## Moisture and the crack-growth threshold of a silica–silicon nitride interface

A sealed package cavity at temperature $T$ and fixed volume $V$ holds residual water vapour at partial pressure $p$. A crack front in a model silica–silicon nitride interface is in contact with this vapour. The crack area $A$ counts the separated interface once, not both of its faces. The energy release rate $G$ is the mechanical potential energy released per unit of $A$ at fixed temperature.

### Question

Starting from water pressure $p_0$, one condition is changed at a time, with $T$ and $V$ fixed:

- **A.** A getter lowers the water pressure to one tenth of $p_0$.
- **B.** A getter lowers it to one hundredth of $p_0$.
- **C.** A leak raises it to twice $p_0$.
- **D.** Dry nitrogen is added until the total gas pressure has doubled.

In which direction, and by how much, does the threshold energy release rate $G_\mathrm{th}$ move? If the load supplies a fixed $G$ above the initial threshold, how far must the water pressure fall to stop crack advance?

### The threshold

The premises are:

- There are $N$ bonds per unit crack area, and breaking each one reversibly consumes $n$ water molecules.
- The vapour at the crack front is in equilibrium with the cavity.
- The gases are ideal, no water condenses, and nitrogen does not react.
- The reacted groups minus the intact bond have free energy $\varphi(T)$ per bond, independent of the gas pressures. No further water adsorbs on the new faces.

For a large number $M$ of water molecules, the vapour has Helmholtz energy

$$F_\mathrm{w}=Mk_\mathrm{B}T\left[\ln\frac{M\Lambda(T)}{V}-1\right],$$

where the volume $\Lambda(T)$ contains the translational and internal contributions of one molecule. Its chemical potential is therefore

$$\mu=\frac{\partial F_\mathrm{w}}{\partial M}=k_\mathrm{B}T\ln\frac{M\Lambda}{V}=k_\mathrm{B}T\ln\frac{p\Lambda}{k_\mathrm{B}T}.$$

An advance $dA$ removes $nN\,dA$ molecules from the vapour. The total free energy $\mathcal F$ of gas, interface and mechanical system changes by

$$\frac{d\mathcal F}{dA}=-G+N(\varphi-n\mu).$$

The threshold is the value of $G$ at which this derivative vanishes:

$$G_\mathrm{th}=N(\varphi-n\mu).$$

Subtracting the same expression at $p_0$ eliminates $\varphi$ and $\Lambda$:

$$\boxed{G_\mathrm{th}(p)=G_\mathrm{th}(p_0)-nNk_\mathrm{B}T\ln\frac{p}{p_0}}$$

### Prediction by reasoning

**A: the threshold rises.** Drying lowers the chemical potential of water. Taking a molecule out of the vapour then yields less free energy, and the load must supply the difference.

**B: it rises twice as far as in A.** The pressure enters through its logarithm, so two successive tenfold reductions give two equal steps.

**C: it falls, by less than it rises in A.** Wetting raises the chemical potential, and $\ln 2<\ln 10$.

**D: it stays where it was.** In an ideal mixture at fixed $T$ and $V$, added nitrogen changes neither the partial pressure of water nor its chemical potential. The total pressure does not enter the result.

### Prediction by calculation

The initial state has $T=$ 300 K and $p_0=$ 1000 Pa. The assumed model parameters are $n=$ 1, $N=$ 5 nm$^{-2}$ and $G_\mathrm{th}(p_0)=$ 1 J m$^{-2}$. The energy per area that sets the size of the response is

$$s=nNk_\mathrm{B}T,$$

which equals 20.7 mJ m$^{-2}$. Each change in threshold is $\Delta G_\mathrm{th}=-s\ln(p/p_0)$.

| Change | Water pressure (Pa) | $\Delta G_\mathrm{th}$ (mJ m$^{-2}$) | $G_\mathrm{th}$ (J m$^{-2}$) |
|---|---:|---:|---:|
| A | 100 | 47.7 | 1.048 |
| B | 10 | 95.4 | 1.095 |
| C | 2000 | −14.4 | 0.9856 |
| D | 1000 | 0 | 1 |

The first tenfold reduction lowers the water pressure by 900 Pa. The second lowers it by a further 90 Pa, yet raises the threshold by the same amount. The pressure ratio, not the pressure difference, sets the response.

### Drying until the crack stops

Let the load supply a fixed $G=$ 1.03 J m$^{-2}$. This exceeds $G_\mathrm{th}(p_0)$, so crack advance initially lowers the free energy. Setting $G=G_\mathrm{th}(p_*)$ gives the stopping pressure

$$p_*=p_0\exp\left[-\frac{G-G_\mathrm{th}(p_0)}{nNk_\mathrm{B}T}\right],$$

which is 235 Pa. Below $p_*$ the threshold exceeds $G$, and advance would raise the free energy. Changes A and B both bring the water pressure below $p_*$ and remove the driving force for advance. Changes C and D leave $G$ above the threshold.

The threshold energy release rate $G_\mathrm{th}$ is plotted against the water pressure $p$ on a logarithmic axis, with $T=$ 300 K, $n=$ 1, $N=$ 5 nm$^{-2}$ and $G_\mathrm{th}=$ 1 J m$^{-2}$ at $p_0=$ 1000 Pa held fixed. It falls along a straight line as the pressure rises, and crosses the supplied $G=$ 1.03 J m$^{-2}$ at $p_*$. To the left of this crossing the threshold lies above the supplied $G$, and to the right it lies below.

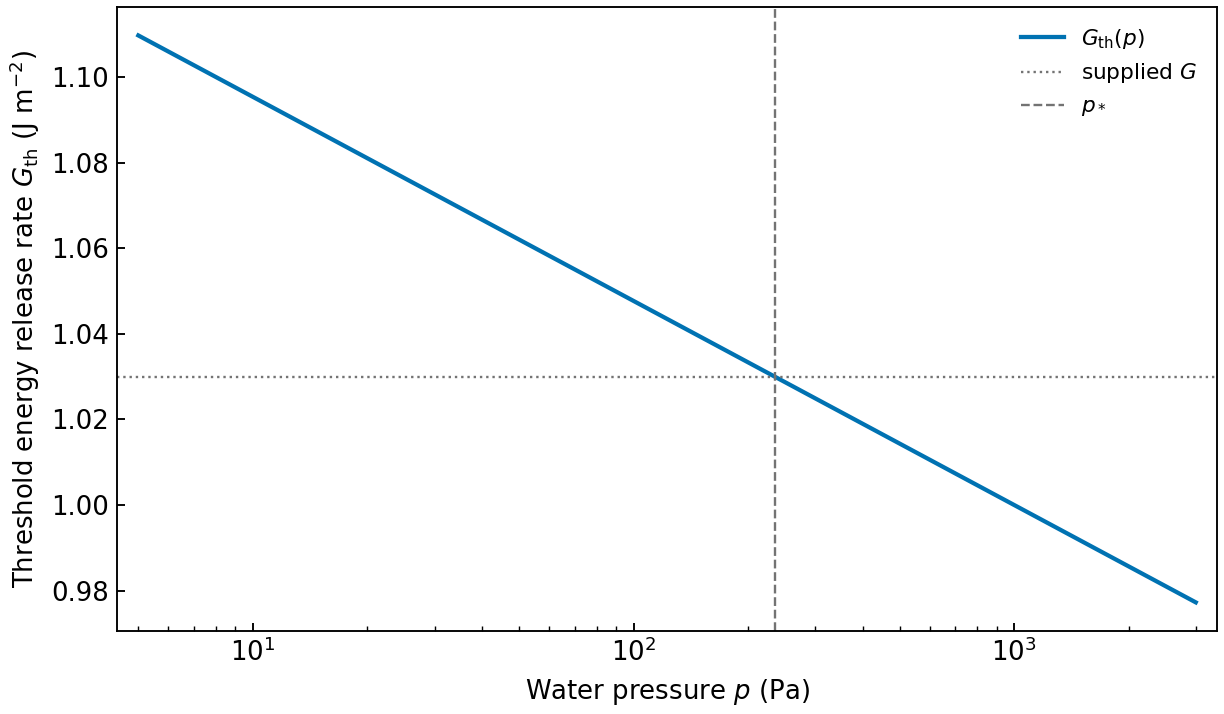

